Dear Anna,

Under ionising irradiation a self-interstitial can migrate without thermal activation, because each carrier it captures changes the site at which it is stable. For a model interstitial in germanium, with one charge state stable at the tetrahedral site and the other at the hexagonal site, the diffusion coefficient is
\begin{equation}
D=\frac{a^{2}}{64}\,\frac{R_1R_2}{R_1+R_2}.
\label{eq:result}
\end{equation}
Here $a$ is the edge of the conventional cubic cell, $R_1$ is the rate of the capture that ends a stay at a tetrahedral site, and $R_2$ is the rate of the capture that ends a stay at a hexagonal site. A rate is a probability per unit time, so the mean stays are $1/R_1$ and $1/R_2$. I derive the result twice, first by following one interstitial and then by solving the rate equations for all sites.

\section*{The model and its geometry}

Let charge state $q$ be stable at tetrahedral sites, called T, and charge state $q-1$ at hexagonal sites, called H. Electron capture turns $q$ into $q-1$, and hole capture turns $q-1$ back into $q$. One cycle is therefore
\begin{equation}
\mathrm{T}\,(q)\;\xrightarrow{\;+e^-,\;R_1\;}\;\mathrm{H}\,(q-1)\;\xrightarrow{\;+h^+,\;R_2\;}\;\mathrm{T}\,(q).
\end{equation}
After each capture the old site is unstable, and the interstitial slides without a barrier to a neighbouring site of the other kind. The slide takes no time in the model. Between captures the interstitial stays where it is, and no carrier is emitted thermally.

Place the atoms of the diamond lattice on the face-centred cubic points and on the same points shifted by $(a/4)(1,1,1)$. The T sites then lie on the face-centred cubic points shifted by $(a/2)(1,1,1)$, sublattice A, and by $(3a/4)(1,1,1)$, sublattice B. From an A site the four nearest T sites are reached by the vectors
\begin{equation}
\begin{aligned}
\mathbf d_1&=\tfrac a4(1,1,1), & \mathbf d_2&=\tfrac a4(1,-1,-1),\\
\mathbf d_3&=\tfrac a4(-1,1,-1), & \mathbf d_4&=\tfrac a4(-1,-1,1).
\end{aligned}
\label{eq:vectors}
\end{equation}
From a B site they are reached by $-\mathbf d_i$. Each H site is the midpoint between two neighbouring T sites. A T site thus has four H neighbours, an H site has two T neighbours, and each slide covers the distance $\sqrt3\,a/8$.

Two sums over the vectors follow from their components:
\begin{equation}
\sum_{i=1}^{4}\mathbf d_i=0,\qquad
\sum_{i=1}^{4}d_{i\alpha}d_{i\beta}=\frac{a^2}{4}\,\delta_{\alpha\beta}.
\label{eq:sums}
\end{equation}
In the second sum each diagonal element collects four terms $a^2/16$, and in each off-diagonal element two positive terms cancel two negative ones.

The probabilities of the slides follow from symmetry. The operations that leave a T site fixed permute its four H neighbours, and inversion about an H site exchanges its two T neighbours. I take the carriers to arrive without a preferred direction, and the interstitial to lose all memory of its last slide before the next capture. Each exit from T then has probability $1/4$, and each exit from H has probability $1/2$. Half of all cycles consequently end at the T site where they began.

\section*{First derivation: following one interstitial}

Start the interstitial at a T site and let $\mathbf s_n$ be its displacement over the $n$th complete cycle. With $\sigma_n=+1$ for a start on sublattice A and $\sigma_n=-1$ for a start on B,
\begin{equation}
\mathbf s_n=\sigma_n\,\varepsilon_n\,\mathbf d_{i_n}.
\end{equation}
The index $i_n$ takes its four values with equal probability. The number $\varepsilon_n$ is 1 if the interstitial goes on to the next T site and 0 if it returns, each with probability $1/2$.

Given everything that happened before the cycle, the mean displacement is
\begin{equation}
\langle\mathbf s_n\,|\,\text{past}\rangle
=\sigma_n\cdot\frac12\cdot\frac14\sum_i\mathbf d_i=0 .
\end{equation}
For $m<n$ the displacement $\mathbf s_m$ belongs to the past of cycle $n$, so $\langle s_{m\alpha}s_{n\beta}\rangle=0$. The sublattice does alternate with each completed transfer, but this changes a sign in front of a vanishing mean. For a single cycle $\sigma_n^2=1$, and (\ref{eq:sums}) gives
\begin{equation}
\langle s_{n\alpha}s_{n\beta}\rangle
=\frac12\cdot\frac14\cdot\frac{a^2}{4}\,\delta_{\alpha\beta}
=\frac{a^2}{32}\,\delta_{\alpha\beta}.
\label{eq:cycle}
\end{equation}

Next, count the cycles. The duration of one cycle is the sum of a stay at T and a stay at H, with mean
\begin{equation}
\bar u=\frac1{R_1}+\frac1{R_2}=\frac{R_1+R_2}{R_1R_2}.
\end{equation}
Successive durations are independent and equally distributed. If $N(t)$ cycles are complete at time $t$, the elementary renewal theorem for such durations with finite mean states that
\begin{equation}
\lim_{t\to\infty}\frac{\langle N(t)\rangle}{t}=\frac1{\bar u}=\frac{R_1R_2}{R_1+R_2}.
\label{eq:renewal}
\end{equation}

The directions of the slides are independent of the durations of the stays. For a given number of complete cycles the mean products of the displacement components are therefore $N$ times (\ref{eq:cycle}). An unfinished cycle can add one slide from T to H. Its mean vanishes for any given past, so it has no cross term with the complete cycles, and it adds at most $3a^2/64$ to the mean square displacement. Divided by $t$, this addition tends to zero.

The diffusion coefficient is defined by the long-time law $\langle X_\alpha X_\beta\rangle\to2D\,t\,\delta_{\alpha\beta}$ for the total displacement $\mathbf X$. Hence
\begin{equation}
D=\frac12\cdot\frac{a^2}{32}\cdot\frac{R_1R_2}{R_1+R_2}
=\frac{a^2}{64}\,\frac{R_1R_2}{R_1+R_2}.
\end{equation}
The Kronecker delta in (\ref{eq:cycle}) also shows that the diffusion is isotropic.

\section*{Second derivation: decay of a density wave}

Now let $P_A(\mathbf r,t)$, $P_B(\mathbf r,t)$ and $P_i(\mathbf r,t)$ be the probabilities of finding the interstitial at an A site, at a B site, and at an H site on a link of direction $\mathbf d_i$. With $\mathbf h_i=\mathbf d_i/2$, gains and losses give
\begin{equation}
\begin{aligned}
\dot P_A(\mathbf r)&=-R_1P_A(\mathbf r)+\frac{R_2}{2}\sum_iP_i(\mathbf r+\mathbf h_i),\\
\dot P_B(\mathbf r)&=-R_1P_B(\mathbf r)+\frac{R_2}{2}\sum_iP_i(\mathbf r-\mathbf h_i),\\
\dot P_i(\mathbf r)&=-R_2P_i(\mathbf r)+\frac{R_1}{4}\bigl[P_A(\mathbf r-\mathbf h_i)+P_B(\mathbf r+\mathbf h_i)\bigr].
\end{aligned}
\label{eq:master}
\end{equation}

Translational symmetry allows solutions in which every probability is an amplitude times $e^{i\mathbf k\cdot\mathbf r+\lambda t}$. Such a wave stands for a deviation from uniform density. Call the amplitudes $A$, $B$ and $H_i$, and set $\theta_i=\mathbf k\cdot\mathbf h_i$. Then
\begin{equation}
\begin{aligned}
(\lambda+R_1)A&=\frac{R_2}{2}\sum_iH_ie^{i\theta_i},\qquad
(\lambda+R_1)B=\frac{R_2}{2}\sum_iH_ie^{-i\theta_i},\\
(\lambda+R_2)H_i&=\frac{R_1}{4}\bigl(Ae^{-i\theta_i}+Be^{i\theta_i}\bigr).
\end{aligned}
\end{equation}
For $\lambda\ne-R_2$ the last line gives $H_i$. Inserting it into the first line leaves two equations:
\begin{equation}
\begin{aligned}
(\lambda+R_1)(\lambda+R_2)A&=\frac{R_1R_2}{2}(A+SB),\\
(\lambda+R_1)(\lambda+R_2)B&=\frac{R_1R_2}{2}(B+S^*A),
\end{aligned}
\qquad S=\frac14\sum_ie^{i\mathbf k\cdot\mathbf d_i}.
\end{equation}
The matrix with off-diagonal elements $S$ and $S^*$ and zeros on its diagonal has the eigenvalues $\pm|S|$. The decay rates therefore obey
\begin{equation}
\lambda^2+(R_1+R_2)\lambda+\frac{R_1R_2}{2}\bigl(1\mp|S|\bigr)=0 .
\label{eq:quadratic}
\end{equation}

Diffusion belongs to the root that vanishes with $\mathbf k$. It comes from the upper sign:
\begin{equation}
\lambda_0=-\frac{R_1+R_2}{2}
+\sqrt{\frac{(R_1+R_2)^2}{4}-\frac{R_1R_2}{2}\bigl(1-|S|\bigr)} .
\label{eq:slow}
\end{equation}
At $\mathbf k=0$, where $S=1$, the other roots of (\ref{eq:quadratic}) are $-(R_1+R_2)$, $-R_1$ and $-R_2$. Two further modes have $A=B=0$ and decay at the rate $R_2$. This makes six modes for the two T sites and four H sites of a primitive cell. Near $\mathbf k=0$ five of them decay at finite rates, and the mode with $\lambda_0$ remains at long times.

To expand $\lambda_0$, write $x=k_xa/4$, $y=k_ya/4$ and $z=k_za/4$. The vectors (\ref{eq:vectors}) give
\begin{equation}
S=\cos x\cos y\cos z-i\,\sin x\sin y\sin z .
\end{equation}
Its squared modulus is
\begin{equation}
|S|^2=\cos^2x\cos^2y\cos^2z+\sin^2x\sin^2y\sin^2z .
\end{equation}
The product of sines is of sixth order in $k$. To second order,
\begin{equation}
|S|^2=1-(x^2+y^2+z^2)=1-\frac{a^2k^2}{16},\qquad
1-|S|=\frac{a^2k^2}{32}.
\end{equation}
Expanding the square root in (\ref{eq:slow}) to first order in $1-|S|$ yields
\begin{equation}
\lambda_0=-\frac{R_1R_2}{2(R_1+R_2)}\cdot\frac{a^2k^2}{32}+O(k^4).
\end{equation}
The diffusion equation $\partial_t\rho=D\nabla^2\rho$ makes a density wave decay as $e^{-Dk^2t}$. Comparison gives
\begin{equation}
D=-\lim_{k\to0}\frac{\lambda_0}{k^2}=\frac{a^2}{64}\,\frac{R_1R_2}{R_1+R_2},
\end{equation}
in agreement with the first derivation and for every direction of $\mathbf k$.

\section*{What each route assumes}

Both routes use the same physical model: two charge states, one stable site for each, motion after captures alone, and equal probabilities for equivalent exits. Both treat a single interstitial in a perfect, unbounded lattice. They differ in what they require of time.

The first route needs independent stays with finite means, and slide directions that are independent of those stays. It does not need exponentially distributed stays. It can therefore include finite slide times. If a slide to H takes $t_{\mathrm H}$ on average, a slide to T takes $t_{\mathrm T}$, and no capture occurs during a slide, the mean cycle lengthens and
\begin{equation}
D=\frac{a^2}{64}\,\frac{1}{1/R_1+1/R_2+t_{\mathrm H}+t_{\mathrm T}} .
\label{eq:slide}
\end{equation}

The first route also shows what the loss of memory at H contributes. Suppose that the interstitial goes on from H with probability $w$ and returns with probability $1-w$, while its exits from T remain equally probable. The factor $1/2$ in (\ref{eq:cycle}) becomes $w$, and
\begin{equation}
D=\frac{w\,a^2}{32}\,\frac{R_1R_2}{R_1+R_2}.
\end{equation}
Certain passage doubles $D$, and certain return makes it zero.

The second route needs capture probabilities per unit time that do not depend on how long the interstitial has already stayed. The stays are then exponentially distributed. It also needs translational symmetry, so that each wave evolves separately. In return it gives the decay of waves of any length through (\ref{eq:slow}), whereas the first route gives the long-time spread.

Constant rates also give the spread at finite times. For an interstitial that starts at T, the probability of being at T is
\begin{equation}
p_{\mathrm T}(t)=\frac{R_2+R_1e^{-(R_1+R_2)t}}{R_1+R_2}.
\end{equation}
Captures occur at the mean rate $R_1p_{\mathrm T}+R_2(1-p_{\mathrm T})$. Each adds the squared slide length $3a^2/64$, since every slide has zero mean for a given past. Integration over time gives
\begin{equation}
\langle X^2\rangle=6Dt+\frac{3a^2}{64}\,\frac{R_1(R_1-R_2)}{(R_1+R_2)^2}\Bigl(1-e^{-(R_1+R_2)t}\Bigr).
\end{equation}
The second term stays bounded, so the slope at long times is again $6D$.

\section*{The slower capture sets the pace}

Let $R_<$ be the smaller and $R_>$ the larger of the two rates. Then
\begin{equation}
\frac{R_1R_2}{R_1+R_2}=R_<\,\frac{R_>}{R_<+R_>},\qquad
\frac12\le\frac{R_>}{R_<+R_>}<1 .
\end{equation}
Thus $D$ lies between one half and the whole of $a^2R_</64$. The response to each rate is
\begin{equation}
\frac{\partial\ln D}{\partial\ln R_1}=\frac{R_2}{R_1+R_2},\qquad
\frac{\partial\ln D}{\partial\ln R_2}=\frac{R_1}{R_1+R_2}.
\end{equation}
The two responses add up to one, and the slower capture has the larger share.

The curve of $D$ touches its lower bound where the two capture rates are equal, and it approaches its upper bound on either side. The figure shows $D$ in units of $a^2R_1/64$ against $R_2/R_1$, with $a$ and $R_1$ held fixed. On the left $D$ rises almost in proportion to $R_2$, while on the right it levels off because the capture at T has become the slower step.

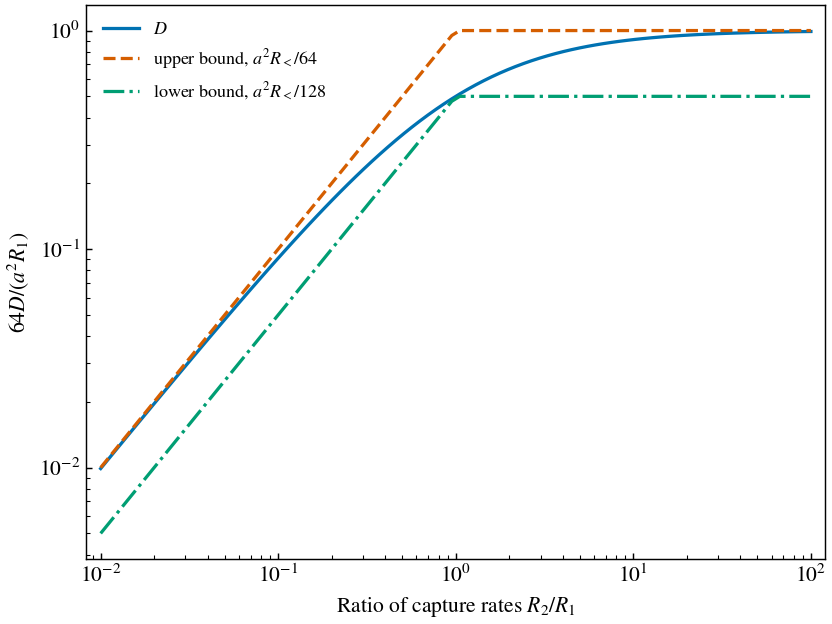

\section*{Numbers for a model crystal at low temperature}

Take a temperature of 10~K and a beam that creates 10¹⁸ electron--hole pairs per cm$^3$ and second. Let the model crystal have an assumed cube edge of 0.55~nm and an assumed carrier lifetime $\tau$ of 10⁻⁶~s. In the steady state both carrier densities are $n=p=G\tau$, which gives 1.00 × 10¹²~cm$^{-3}$. With capture coefficients $c_n$ for electrons at T and $c_p$ for holes at H,
\begin{equation}
R_1=c_nG\tau,\qquad R_2=c_pG\tau .
\end{equation}
The assumed values are 10⁻⁷~cm$^3$/s for $c_n$ and 10⁻⁹~cm$^3$/s for $c_p$. They give $R_1$ as 1.00 × 10⁵~s$^{-1}$ and $R_2$ as 1000~s$^{-1}$, so hole capture is the slower step.

Equation (\ref{eq:result}) then yields a diffusion coefficient of 4.68 × 10⁻¹⁴~cm$^2$/s. During 3600~s of irradiation the root-mean-square displacement $\sqrt{6Dt}$ reaches 318~nm. Changing one capture coefficient at a time shows which step controls the motion:

\begin{center}
\begin{tabular}{lc}
Change in the model & $D$ (cm$^2$/s)\\
\hline
none & 4.680 × 10⁻¹⁴\\
$c_n$ doubled & 4.703 × 10⁻¹⁴\\
$c_p$ doubled & 9.268 × 10⁻¹⁴\\
both doubled & 9.360 × 10⁻¹⁴\\
\end{tabular}
\end{center}

Three premises can be checked within the model. First, let an activated hop without capture have an assumed barrier of 0.2~eV and an assumed attempt frequency of 10¹³~s$^{-1}$. The Arrhenius law then predicts 5.76 × 10⁻⁸⁵ such hops during the irradiation, which is less than one. The temperature enters $D$ through the capture rates alone.

Second, let each slide take an assumed 10⁻¹²~s. By (\ref{eq:slide}) this lowers $D$ by the fraction 1.98 × 10⁻⁹.

Third, each cycle consumes one electron and one hole. At an interstitial density of 10¹²~cm$^{-3}$ the cycles consume 9.90 × 10¹⁴ pairs per cm$^3$ and second. This is less than one hundredth of the generation rate, so the interstitials take a small share of the carriers.

For a beam that varies slowly over the lifetime $\tau$, both capture rates follow $G(t)$. Every term on the right of (\ref{eq:master}) is then proportional to $G(t)$, and the probabilities depend on time through the number of pairs created per volume, $Q=\int G\,dt$. The long-time spread becomes
\begin{equation}
\langle X^2\rangle=\frac{3a^2}{32}\,\frac{c_nc_p}{c_n+c_p}\,\tau Q .
\end{equation}
In this model, halving the beam intensity and doubling the exposure time leaves the displacement unchanged.